We are going to follow one electron out of a stannane molecule, SnH₄, a gas that forms in extreme-ultraviolet lithography tools. It starts in the highest occupied level, the valence $t_2$ set, and a single photon lifts it out. Whatever energy the photon has left over, the electron carries away as motion.

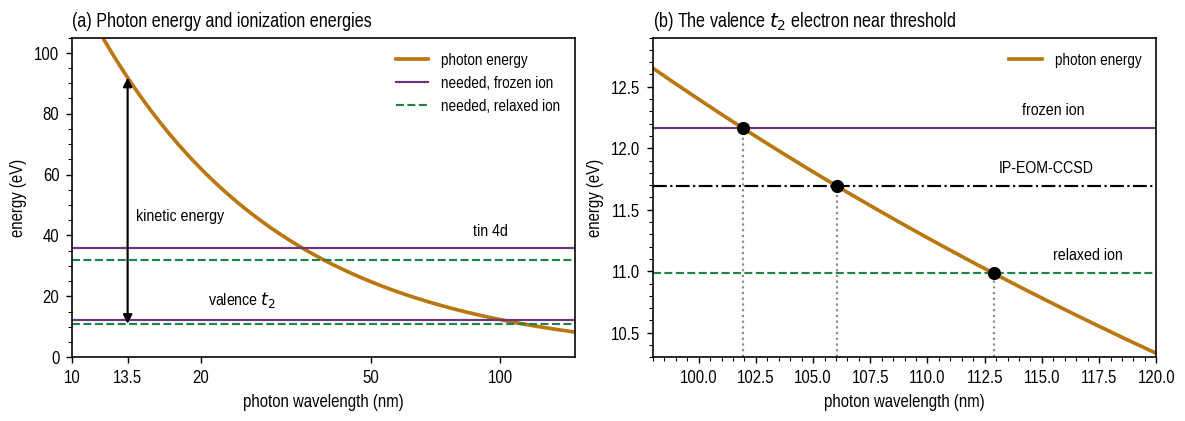

Start on the left, at 13.5 nm, the wavelength of the lithography tool. The black arrow is our electron's kinetic energy. Its head touches the orange photon curve and its foot stands on the lower green dashed line, the price of leaving if the remaining electrons rearrange around the hole. If they stay frozen, the foot moves up to the purple line just above. Both prices come from Hartree–Fock calculations with the nuclei held fixed. From here you can barely see the difference: it is about one and a half percent of the arrow.

Now lengthen the wavelength. The arrow shrinks, and our electron leaves more and more slowly. Come with me to the right-hand panel, and stop at 110 nm. Go straight up to the orange curve. Which horizontal lines have you passed on the way? Only for those does the electron get out. With the relaxed ion it escapes, with about 0.3 eV to spare. With the frozen ion it never leaves.

So the small difference now decides everything. How far apart are the two thresholds in wavelength? Since $E=hc/\lambda$, a small energy change $\Delta E$ shifts the threshold by

$$|\Delta\lambda|\approx\frac{\lambda^2}{hc}\,|\Delta E|.$$

Near 107 nm that is $107^2/1240\approx 9$ nm per eV. Read the gap between purple and green on the energy axis, multiply, and compare with the spacing of the outer dotted lines. At 13.5 nm the same factor is only 0.15 nm per eV.

Who is right about our electron? The black dash-dotted line is a calculation that includes electron correlation. See which outer dot its own dot sits closer to: the frozen one. Yet relaxation did lower the ion's energy, exactly as the variational principle promises. That promise covers the ion alone. The threshold is a difference between ion and molecule, and their errors need not cancel.

Part of the trouble is where the hole went. In this relaxed solution it gathers on one Sn–H bond, although all four are equivalent. Relax it instead with the hole held along a cube axis, and the price is 11.75 eV. Find that height on the panel: it lies almost on the black line. Don't trust the closeness too far, because a larger basis would still push the black line up by a tenth of an eV or more, and our electron's exit would move to a shorter wavelength.